\section*{Phonon screening of the exciton binding energy}

An exciton is an electron and a hole bound by their screened Coulomb attraction. In a polar semiconductor the screening has a fast part, from the valence electrons, and a slow part, from the displacement of the ions in the longitudinal optical (LO) mode. We calculate the change of the binding energy caused by the slow part, first from the Bethe--Salpeter equation in momentum and frequency space, then from a Hamiltonian and a differential equation in real space. Under the premises of Section 1 both routes give
\begin{equation}\label{eq:result}
\Delta E_B=-2w\left(1-\frac{\varepsilon_\infty}{\varepsilon_s}\right)\frac{s+3}{(1+s)^3},
\qquad s=\sqrt{1+\frac{w}{E_B}} .
\end{equation}
Here $w=\hbar\omega_{\mathrm{LO}}$ is the phonon energy, $\varepsilon_\infty$ and $\varepsilon_s>\varepsilon_\infty$ are the high-frequency and static relative permittivities, and $E_B$ is the binding energy with electronic screening alone.

\section*{1. Model and conventions}

We use SI units, with vacuum permittivity $\varepsilon_0$, and express frequencies as energies. The energy $E$ of the pair is measured from the band gap, so the unperturbed exciton lies at $E=-E_B$. A shift $\delta E$ of this level changes the binding energy by $\Delta E_B=-\delta E$. The strength of the lattice screening is measured by
\begin{equation}
f=1-\frac{\varepsilon_\infty}{\varepsilon_s},\qquad 0<f<1 .
\end{equation}
The premises are the following.
\begin{itemize}
\item[P1.] The crystal is three-dimensional and isotropic, with two parabolic bands and no free carriers. The carriers interact through the direct Coulomb attraction, and the electronic screening is instantaneous.
\item[P2.] There is one undamped, dispersionless LO mode, coupled to the carriers through its long-range electric field. The temperature is zero.
\item[P3.] The shift is calculated to first order in $f$, at fixed $w$ and $E_B$.
\item[P4.] Band edges and masses are fixed inputs. We keep the processes in which one carrier emits a phonon and the other absorbs it, and omit those in which a carrier reabsorbs its own phonon.
\item[P5.] Between emission and absorption of the phonon, the carriers move as free particles.
\item[P6.] The hole is infinitely heavy, so the reduced mass $\mu=m_em_h/(m_e+m_h)$ equals the electron mass $m_e$.
\end{itemize}

Without the phonon, the relative motion at separation $r$ has the Hamiltonian
\begin{equation}
H_X=T-V(r),\qquad T=-\frac{\hbar^2\nabla^2}{2\mu},\qquad
V(r)=\frac{e^2}{4\pi\varepsilon_0\varepsilon_\infty r}.
\end{equation}
This is the hydrogen problem, whose 1s ground state is
\begin{equation}\label{eq:1s}
\psi(r)=\frac{e^{-r/a}}{\sqrt{\pi a^3}},\qquad
a=\frac{4\pi\varepsilon_0\varepsilon_\infty\hbar^2}{\mu e^2},\qquad
E_B=\frac{\hbar^2}{2\mu a^2}.
\end{equation}
In these terms $V=2E_Ba/r$. Since the 1s average of $1/r$ is $1/a$, the mean attraction is $\langle\psi|V|\psi\rangle=2E_B$.

We define Fourier transforms with the factor $e^{-i\mathbf k\cdot\mathbf r}$ and abbreviate $\int_k=\int d^3k/(2\pi)^3$. The transforms of $V$ and $\psi$ are
\begin{equation}\label{eq:fourier}
V_q=\frac{e^2}{\varepsilon_0\varepsilon_\infty q^2},\qquad
A_k=\frac{8\sqrt{\pi a^3}}{(1+k^2a^2)^2},\qquad \int_k A_k^2=1 .
\end{equation}
With the kinetic energy $t_k=\hbar^2k^2/2\mu$, the Schr\"odinger equation $H_X\psi=-E_B\psi$ becomes the Wannier equation
\begin{equation}\label{eq:wannier}
(E_B+t_k)A_k=\int_{k'}V_{|\mathbf k-\mathbf k'|}A_{k'} .
\end{equation}

\section*{2. First route: the dynamical Bethe--Salpeter kernel}

\subsection*{The phonon pole in the screened interaction}

By P2 the dielectric function at energy $z$ is that of one undamped oscillator,
\begin{equation}\label{eq:eps}
\varepsilon(z)=\varepsilon_\infty\frac{w^2-z^2}{w_T^2-z^2}.
\end{equation}
It vanishes at the LO energy $w$ and has a pole at the transverse energy $w_T$. The condition $\varepsilon(0)=\varepsilon_s$ gives the Lyddane--Sachs--Teller relation $w_T^2=w^2\varepsilon_\infty/\varepsilon_s$, so that $w^2-w_T^2=fw^2$.

We take the internal energy integrals along the imaginary axis, $z=i\nu$, where $\varepsilon$ has neither zeros nor poles. The screened interaction $W=V_q\,\varepsilon_\infty/\varepsilon$ then reads
\begin{equation}\label{eq:W}
W(q,\nu)=V_q+\delta W(q,\nu),\qquad
\delta W(q,\nu)=-fV_q\,\frac{w^2}{w^2+\nu^2}.
\end{equation}
The term $\delta W$ is the Fr\"ohlich phonon pole. It removes the fraction $f$ of the attraction at zero energy transfer and vanishes as $|\nu|\to\infty$.

\subsection*{The equation for the pair}

We keep both masses finite for now, with kinetic energies $\xi^e_k=\hbar^2k^2/2m_e$ and $\xi^h_k=\hbar^2k^2/2m_h$, whose sum is $t_k$. In a pair of zero total momentum, let the electron carry the energy $E/2+i\nu$ and the hole $E/2-i\nu$. The Green's function of a free carrier is the reciprocal of its energy minus its kinetic energy. The product of the two Green's functions is therefore
\begin{equation}
P_k(\nu)=\frac{1}{(\alpha_k-i\nu)(\beta_k+i\nu)},\qquad
\alpha_k=\xi^e_k-\frac E2,\quad \beta_k=\xi^h_k-\frac E2 .
\end{equation}
Both $\alpha_k$ and $\beta_k$ are positive for a bound state.

We take the Bethe--Salpeter equation in the ladder and Tamm--Dancoff approximations: a single pair interacts repeatedly through $W$, and the interaction lines do not cross. With $\int_\nu=\int_{-\infty}^{\infty}d\nu/2\pi$, the amplitude $\Phi$ of a bound state obeys
\begin{equation}\label{eq:bse}
P_k^{-1}(\nu)\,\Phi_k(\nu)=\int_{k'}\int_{\nu'}W(|\mathbf k-\mathbf k'|,\nu-\nu')\,\Phi_{k'}(\nu') .
\end{equation}
We need two integrals, valid for positive $\alpha$, $\alpha'$ and $\beta$:
\begin{equation}\label{eq:rules}
\int_\nu\frac{1}{(\alpha-i\nu)(\beta+i\nu)}=\frac{1}{\alpha+\beta},\qquad
\int_\nu\frac{1}{(\alpha\mp i\nu)(\alpha'\mp i\nu)}=0 .
\end{equation}
The first follows from the residue at $\nu=i\beta$. In the second, both poles lie in one half plane, and the contour can be closed in the other.

Set $\delta W=0$ first. The right side of Eq.~\eqref{eq:bse} is then independent of $\nu$, so $\Phi_k(\nu)$ is $P_k(\nu)$ times a function of $k$. Choosing this function so that $\int_\nu\Phi_k=A_k$ gives
\begin{equation}\label{eq:phi0}
\Phi^0_k(\nu)=(\alpha_k+\beta_k)P_k(\nu)A_k
=A_k\left[\frac{1}{\alpha_k-i\nu}+\frac{1}{\beta_k+i\nu}\right].
\end{equation}
Because $\alpha_k+\beta_k=t_k-E$, inserting this amplitude into Eq.~\eqref{eq:bse} returns Eq.~\eqref{eq:wannier} at $E=-E_B$. The 1s exciton is thus the unperturbed solution.

\subsection*{First-order shift}

Now restore $\delta W$ and write $E=-E_B+\delta E$ and $\Phi=\Phi^0+\delta\Phi$. In operator notation, the first-order terms of Eq.~\eqref{eq:bse} are
\begin{equation}
(P^{-1}-V)\,\delta\Phi+\delta E\,\frac{\partial P^{-1}}{\partial E}\,\Phi^0=\delta W\,\Phi^0 .
\end{equation}
The operator $P^{-1}-V$ is symmetric under the interchange of $(\mathbf k,\nu)$ and $(\mathbf k',\nu')$, and it annihilates $\Phi^0$. Multiplying by $\Phi^0$, without complex conjugation, and integrating therefore removes the unknown $\delta\Phi$.

For the coefficient of $\delta E$ we use $\partial P^{-1}/\partial E=-(\alpha_k+\beta_k)/2$. Equations~\eqref{eq:rules} and \eqref{eq:phi0} give $\int_\nu(\Phi_k^0)^2=2A_k^2/(\alpha_k+\beta_k)$, so the coefficient is $-\int_kA_k^2=-1$. This minus sign cancels the one in $\delta W$, leaving
\begin{equation}\label{eq:shift}
\delta E=f\int_k\int_{k'}A_kA_{k'}V_{|\mathbf k-\mathbf k'|}\,I_{kk'},
\end{equation}
where, with primes marking quantities at $k'$,
\begin{equation}
I_{kk'}=\int_\nu\int_{\nu'}
\left[\frac{1}{\alpha-i\nu}+\frac{1}{\beta+i\nu}\right]
\frac{w^2}{w^2+(\nu-\nu')^2}
\left[\frac{1}{\alpha'-i\nu'}+\frac{1}{\beta'+i\nu'}\right].
\end{equation}
Do the $\nu'$ integral first. For the term with $\alpha'$, close the contour in the upper half plane, which contains the phonon pole $\nu'=\nu+iw$. For the term with $\beta'$, close it in the lower half plane around $\nu'=\nu-iw$. The two residues give
\begin{equation}
\frac w2\left[\frac{1}{\alpha'+w-i\nu}+\frac{1}{\beta'+w+i\nu}\right].
\end{equation}
The remaining integral has four terms. By Eq.~\eqref{eq:rules} two of them vanish, and the other two yield
\begin{equation}\label{eq:kernel}
I_{kk'}=\frac w2\left[\frac{1}{w+E_B+\xi^e_k+\xi^h_{k'}}+\frac{1}{w+E_B+\xi^e_{k'}+\xi^h_k}\right].
\end{equation}
Each denominator is the energy needed to go from the exciton to a free electron, a free hole and one phonon. The two terms correspond to the two time orders of the exchange, in which either carrier emits first.

\subsection*{Average over the 1s state}

The two terms of Eq.~\eqref{eq:kernel} contribute equally to Eq.~\eqref{eq:shift}, as interchanging $\mathbf k$ and $\mathbf k'$ shows. We now apply P6, which sets $\xi^h=0$ and $\xi^e_k=t_k$. The first denominator no longer depends on $\mathbf k'$, and the Wannier equation \eqref{eq:wannier} performs the $\mathbf k'$ integral:
\begin{equation}\label{eq:single}
\delta E=fw\int_kA_k^2\,\frac{E_B+t_k}{w+E_B+t_k}.
\end{equation}
Put $x=ka$, so that $t_k=E_Bx^2$ and $w+E_B=E_Bs^2$. By Eq.~\eqref{eq:fourier} the weight $A_k^2\,d^3k/(2\pi)^3$ becomes $(32/\pi)\,x^2dx/(1+x^2)^4$ after the angular integration. Hence
\begin{equation}\label{eq:J}
\delta E=\frac{32}{\pi}fw\,J,\qquad
J=\int_0^\infty\frac{x^2\,dx}{(1+x^2)^3(s^2+x^2)} .
\end{equation}
To evaluate $J$, start from a simpler integral with a parameter $p>0$, which partial fractions reduce to two arctangent integrals:
\begin{equation}
K(p)=\int_0^\infty\frac{x^2\,dx}{(p+x^2)(s^2+x^2)}
=\frac\pi2\,\frac{s-\sqrt p}{s^2-p}=\frac{\pi}{2(s+\sqrt p)} .
\end{equation}
Two derivatives with respect to $p$ turn $1/(p+x^2)$ into $2/(p+x^2)^3$. Therefore
\begin{equation}
J=\frac12K''(1)=\frac{\pi}{16}\left[\frac{1}{(1+s)^2}+\frac{2}{(1+s)^3}\right]
=\frac{\pi}{16}\,\frac{s+3}{(1+s)^3}.
\end{equation}
Equation~\eqref{eq:J} now gives $\delta E=2fw(s+3)/(1+s)^3$. With $\Delta E_B=-\delta E$, this is Eq.~\eqref{eq:result}.

\section*{3. Second route: a Hamiltonian in real space}

\subsection*{The coupling from electrostatics}

We start again from $H_X$ and treat the lattice as a set of quantum oscillators, one for each wave vector $\mathbf q$, with creation operators $b_{\mathbf q}^\dagger$. By P6 the hole rests at the origin, and the electron is at $\mathbf r$. The two charges couple linearly to the oscillators with opposite signs:
\begin{equation}\label{eq:H}
H=H_X+\sum_{\mathbf q}w\,b_{\mathbf q}^\dagger b_{\mathbf q}
+\sum_{\mathbf q}g_q\left(c_{\mathbf q}b_{\mathbf q}+c_{\mathbf q}^*b_{\mathbf q}^\dagger\right),
\qquad c_{\mathbf q}=e^{i\mathbf q\cdot\mathbf r}-1 .
\end{equation}
The exponential in $c_{\mathbf q}$ belongs to the electron and the term $-1$ to the hole. By isotropy the real coupling $g_q$ depends on the magnitude of $\mathbf q$ alone.

To determine $g_q$, hold the electron fixed as well and let the lattice relax. For each oscillator, completing the square gives
\begin{equation}
w\,b^\dagger b+g(cb+c^*b^\dagger)
=w\left(b^\dagger+\frac{gc}{w}\right)\left(b+\frac{gc^*}{w}\right)-\frac{g^2|c|^2}{w}.
\end{equation}
The first term on the right is a displaced oscillator with lowest eigenvalue zero, so the last term is the relaxation energy. Since $|c_{\mathbf q}|^2=2-2\cos\mathbf q\cdot\mathbf r$, the total relaxation energy consists of a constant and the interaction $(2/w)\sum_{\mathbf q}g_q^2\cos\mathbf q\cdot\mathbf r$.

By the definition of the static permittivity, two fixed charges in the relaxed lattice have the interaction energy $-(\varepsilon_\infty/\varepsilon_s)V=-V+fV$. The lattice must therefore supply $+fV(r)$. The sine terms cancel between $\mathbf q$ and $-\mathbf q$, so this condition can be written
\begin{equation}\label{eq:sumrule}
\sum_{\mathbf q}g_q^2\,e^{\pm i\mathbf q\cdot\mathbf r}=\frac{fw}{2}\,V(r).
\end{equation}
In a crystal of volume $\Omega$ it is solved by the Fr\"ohlich coupling $g_q^2=fwV_q/2\Omega$, which shows that $g_q^2$ is of first order in $f$.

\subsection*{Eliminating the phonon}

Now let the electron move. The coupling changes the phonon number by one, so the energy to order $g^2$ follows from a state with a zero-phonon and a one-phonon part:
\begin{equation}
|\Psi\rangle=\varphi_0(\mathbf r)|0\rangle+\sum_{\mathbf q}\varphi_{\mathbf q}(\mathbf r)\,b_{\mathbf q}^\dagger|0\rangle .
\end{equation}
Projecting $H|\Psi\rangle=E|\Psi\rangle$ on these two parts gives
\begin{equation}\label{eq:zero}
(H_X-E)\varphi_0=-\sum_{\mathbf q}g_qc_{\mathbf q}\varphi_{\mathbf q},
\end{equation}
\begin{equation}\label{eq:one}
(H_X+w-E)\varphi_{\mathbf q}=-g_qc_{\mathbf q}^*\varphi_0 .
\end{equation}
Equation~\eqref{eq:one} describes the pair while the phonon is present, and P5 replaces $H_X$ in it by $T$. To lowest order we may also set $\varphi_0=\psi$ and $E=-E_B$ there. Its solution is then
\begin{equation}
\varphi_{\mathbf q}=-g_qR\,c_{\mathbf q}^*\psi,\qquad R=(T+E_B+w)^{-1}.
\end{equation}
The inverse exists because $T$ is non-negative and $E_B+w$ is positive. Insert this into Eq.~\eqref{eq:zero} and take the scalar product with $\psi$. The left side becomes $-\delta E$, so
\begin{equation}\label{eq:second}
\delta E=-\sum_{\mathbf q}g_q^2\,
\langle\psi|(e^{i\mathbf q\cdot\mathbf r}-1)\,R\,(e^{-i\mathbf q\cdot\mathbf r}-1)|\psi\rangle .
\end{equation}
Multiplying out the brackets gives four terms. The term $e^{i\mathbf q\cdot\mathbf r}Re^{-i\mathbf q\cdot\mathbf r}$ has both couplings on the electron, and the term $R$ has both on the hole. These are the self-energy terms that P4 omits. The two cross terms, $-e^{i\mathbf q\cdot\mathbf r}R$ and $-Re^{-i\mathbf q\cdot\mathbf r}$, describe the exchange.

Since $R$ does not depend on $\mathbf q$, Eq.~\eqref{eq:sumrule} performs the sum over modes in the cross terms:
\begin{equation}\label{eq:overlap}
\delta E=\frac{fw}{2}\langle\psi|VR+RV|\psi\rangle=fw\,\langle\psi|V|\chi\rangle,
\qquad \chi=R\psi .
\end{equation}
The last step uses that $R$ and $V$ are real symmetric operators and that $\psi$ is real. The problem is reduced to finding one function, $\chi$.

\subsection*{The radial equation}

By its definition, $\chi$ solves the inhomogeneous equation
\begin{equation}\label{eq:chi}
(T+E_B+w)\chi=\psi .
\end{equation}
The source is spherically symmetric, and so is the solution. Introduce the scaled variables
\begin{equation}
\rho=\frac ra,\qquad \lambda=\frac{w}{E_B}=s^2-1,\qquad
\chi=\frac{1}{E_B\sqrt{\pi a^3}}\,\frac{u(\rho)}{\rho}.
\end{equation}
The kinetic operator acts on $u/\rho$ to give $-E_Bu''/\rho$, and Eq.~\eqref{eq:chi} becomes
\begin{equation}\label{eq:ode}
-u''+s^2u=\rho\,e^{-\rho}.
\end{equation}
We require $u(0)=0$, so that $\chi$ is finite at the origin, and $u\to0$ at large $\rho$.

For a particular solution, try $u=(B\rho+C)e^{-\rho}$. The left side of Eq.~\eqref{eq:ode} is then $(\lambda B\rho+\lambda C+2B)e^{-\rho}$, which fixes $B=1/\lambda$ and $C=-2/\lambda^2$. Of the homogeneous solutions $e^{\pm s\rho}$, the growing one is excluded. The condition at the origin fixes the coefficient of the decaying one, and we obtain
\begin{equation}\label{eq:u}
u(\rho)=\frac{\rho\,e^{-\rho}}{\lambda}-\frac{2}{\lambda^2}\left(e^{-\rho}-e^{-s\rho}\right).
\end{equation}

\subsection*{The overlap integral}

With $V=2E_B/\rho$ and the volume element $4\pi a^3\rho^2d\rho$, the powers of $\rho$ in the matrix element cancel:
\begin{equation}\label{eq:radial}
\langle\psi|V|\chi\rangle=8\int_0^\infty e^{-\rho}u\,d\rho
=\frac{2}{\lambda}-\frac{16}{\lambda^2}\left(\frac12-\frac{1}{1+s}\right).
\end{equation}
The bracket equals $(s-1)/[2(s+1)]$. Using $\lambda=(s-1)(s+1)$ and $(1+s)^2-4=(s-1)(s+3)$, we find
\begin{equation}\label{eq:F}
\langle\psi|V|\chi\rangle=\frac2\lambda\left[1-\frac{4}{(1+s)^2}\right]=\frac{2(s+3)}{(1+s)^3}\equiv F(s).
\end{equation}
Equation~\eqref{eq:overlap} then gives $\Delta E_B=-\delta E=-fwF(s)$, which is again Eq.~\eqref{eq:result}.

\section*{4. Limits and a worked example}

The two forms of $F$ in Eq.~\eqref{eq:F} give two forms of the result:
\begin{equation}\label{eq:forms}
\Delta E_B=-fw\,F(s)=-2fE_B\left[1-\frac{4}{(1+s)^2}\right].
\end{equation}
The correction is negative, so the phonon weakens the binding. The second form shows that its magnitude grows with $w$ at fixed $f$ and $E_B$ and stays below $2fE_B$. Since $F(1)=1$ and $F'(s)=-4(s+4)/(1+s)^4$ is negative, the magnitude also stays below $fw$.

For a soft mode, $s=1+\lambda/2+\dots$ and $F=1-5\lambda/8+\dots$, while for a stiff mode the bracket in Eq.~\eqref{eq:forms} tends to one. The two bounds are therefore also the two limits:
\begin{equation}\label{eq:limits}
\Delta E_B\to
\begin{cases}
-w\,(1-\varepsilon_\infty/\varepsilon_s), & w\ll E_B,\\[2pt]
-2E_B\,(1-\varepsilon_\infty/\varepsilon_s), & w\gg E_B .
\end{cases}
\end{equation}
Equation~\eqref{eq:single} explains the crossover. Each momentum component contributes $A_k^2(E_B+t_k)$ to the mean attraction, and the lattice screens the fraction $fw/(w+E_B+t_k)$ of it. This fraction approaches the static value $f$ when the phonon energy is large compared with $E_B+t_k$.

As an example, take a model polar semiconductor with the assumed parameters $\varepsilon_\infty=8$, $\varepsilon_s=10$ and $m_e=0.15$ free-electron masses, with an infinitely heavy hole. Equation~\eqref{eq:1s} gives $a=2.82$~nm and $E_B=31.9$~meV. The screening strength is $f=0.20$, and the stiff-mode limit has the magnitude $2fE_B=12.8$~meV. The table gives the model's results for four assumed phonon energies, with all energies in meV.

\begin{center}
\begin{tabular}{ccccc}
\hline
$w$ & $w/E_B$ & $fw$ & $\Delta E_B$ & $E_B+\Delta E_B$\\
\hline
5 & 0.157 & 1 & $-0.912$ & 31.0\\
15 & 0.470 & 3 & $-2.33$ & 29.6\\
45 & 1.41 & 9 & $-4.93$ & 27.0\\
90 & 2.82 & 18 & $-6.91$ & 25.0\\
\hline
\end{tabular}
\end{center}

In the first row the soft-mode limit exceeds the magnitude of the correction by 9.7 percent. The two limits coincide at $w=2E_B$, where $s=\sqrt3$. There the correction is $F=2\sqrt3-3\approx0.464$ times either limit.

The plot below shows the magnitude of the correction against $w$ on logarithmic axes, at fixed $f=0.20$ and $E_B=31.9$ meV, with the four rows of the table as points. The curve follows $fw$ for a soft mode, bends over around $w=2E_B$ and stays below both limits. It approaches the stiff-mode limit $2fE_B=12.8$ meV only slowly, so neither limit is accurate when $w$ is comparable to $E_B$.

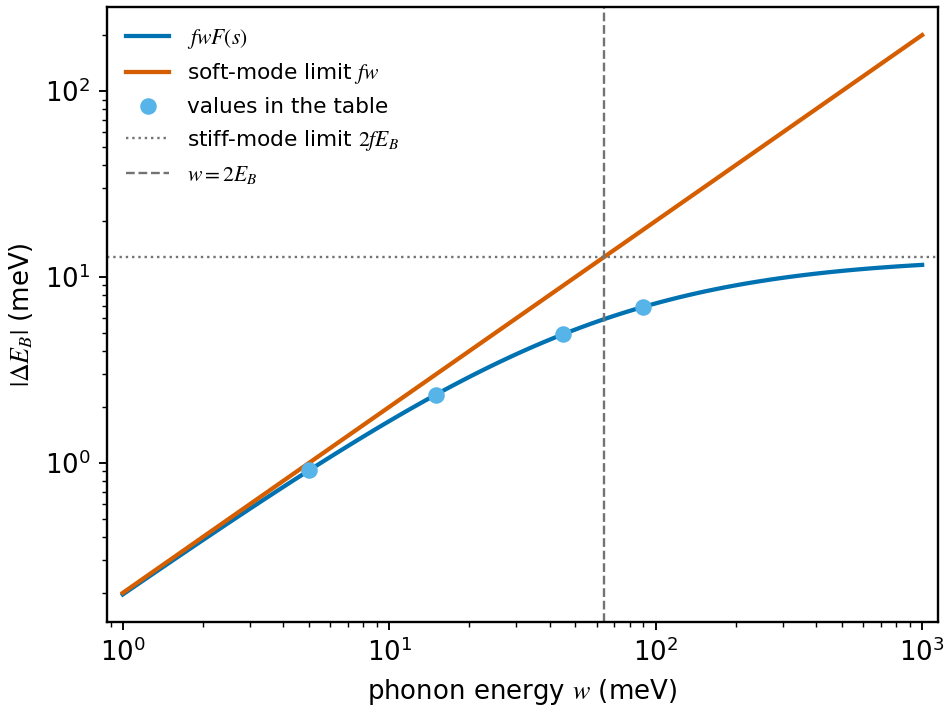

\section*{5. What each route assumes}

\subsection*{The Bethe--Salpeter route}

The first route takes the frequency dependence of the dielectric function, Eq.~\eqref{eq:eps}, as its input and needs no phonon operators. P4 enters through the use of free Green's functions with fixed masses. P5 is contained in the ladder approximation. A Coulomb interaction acting while the phonon is in flight comes after the phonon vertex on one carrier line and before it on the other. It therefore crosses the phonon line and is absent from Eq.~\eqref{eq:bse}.

P6 enters at the last stage, so Eqs.~\eqref{eq:shift} and \eqref{eq:kernel} hold for any mass ratio. To see the effect of a finite hole mass, define $\sigma=\mu/m_h$, $M=w+E_B+(t_k+t_{k'})/2$ and $D=(t_k-t_{k'})/2$. The two denominators of Eq.~\eqref{eq:kernel} are $M\pm(1-2\sigma)D$, and hence
\begin{equation}
I_{kk'}=\frac{wM}{M^2-(1-2\sigma)^2D^2}.
\end{equation}
At fixed $\mu$ this is largest for $\sigma=0$ or $\sigma=1$, where one carrier is infinitely heavy, and smallest for equal masses. All other factors in Eq.~\eqref{eq:shift} are positive. For finite masses, Eq.~\eqref{eq:result} is therefore an upper bound on the magnitude of the first-order ladder correction. As $w\to\infty$, $I_{kk'}$ tends to one for every $\sigma$, so the stiff-mode limit is independent of the mass ratio.

\subsection*{The Hamiltonian route}

The second route assumes harmonic oscillators of energy $w$ with a linear coupling. It fixes that coupling from the static permittivity and does not use Eq.~\eqref{eq:eps}. It imposes P6 at the outset, by placing the hole at the origin. P4 and P5 appear as explicit omissions: two of the four terms in Eq.~\eqref{eq:second}, and the attraction $V$ in Eq.~\eqref{eq:one}.

This route also shows what P5 does. If $H_X$ is kept in Eq.~\eqref{eq:one}, Eq.~\eqref{eq:chi} is replaced by $(H_X+E_B+w)\chi=\psi$, whose solution is $\chi=\psi/w$. The cross terms then give $\delta E=f\langle\psi|V|\psi\rangle=2fE_B$ for every $w$. For an infinitely heavy hole, the factor $1-4/(1+s)^2$ in Eq.~\eqref{eq:forms} is thus a consequence of free propagation in the intermediate state. The difference between the two treatments is itself of first order in $f$. Equation~\eqref{eq:result} is accordingly the first-order shift produced by the ladder kernel, and it is not the complete first-order shift of the Hamiltonian \eqref{eq:H}.

\subsection*{Premises common to both}

Both routes use the hydrogenic state of P1, the single mode at zero temperature of P2, and the expansion of P3. The term dropped by P3 can be found in the stiff-mode limit. There Eq.~\eqref{eq:W} reduces to the static interaction $(1-f)V_q$, and Eq.~\eqref{eq:1s} with $\varepsilon_s$ in place of $\varepsilon_\infty$ gives the binding energy $(1-f)^2E_B$. The change of the binding energy to all orders in $f$ is then
\begin{equation}
(1-f)^2E_B-E_B=-2fE_B+f^2E_B .
\end{equation}
The first term reproduces the stiff-mode limit of Eq.~\eqref{eq:limits}. The second has $f/2$ times its magnitude and amounts to 1.28~meV in the model. In this limit P3 therefore requires $f/2\ll1$. For $f>1/2$ the first-order binding energy $(1-2f)E_B$ would be negative, although $(1-f)^2E_B$ is positive.

The two routes evaluate the same quantity. In momentum space $R$ is multiplication by $1/(w+E_B+t_k)$ and $V\psi$ is $(E_B+t_k)A_k$, so Eq.~\eqref{eq:overlap} turns into Eq.~\eqref{eq:single}. Their agreement checks the sign, the strength of the coupling and the 1s average, and the range of validity of Eq.~\eqref{eq:result} remains that set by P1 to P6.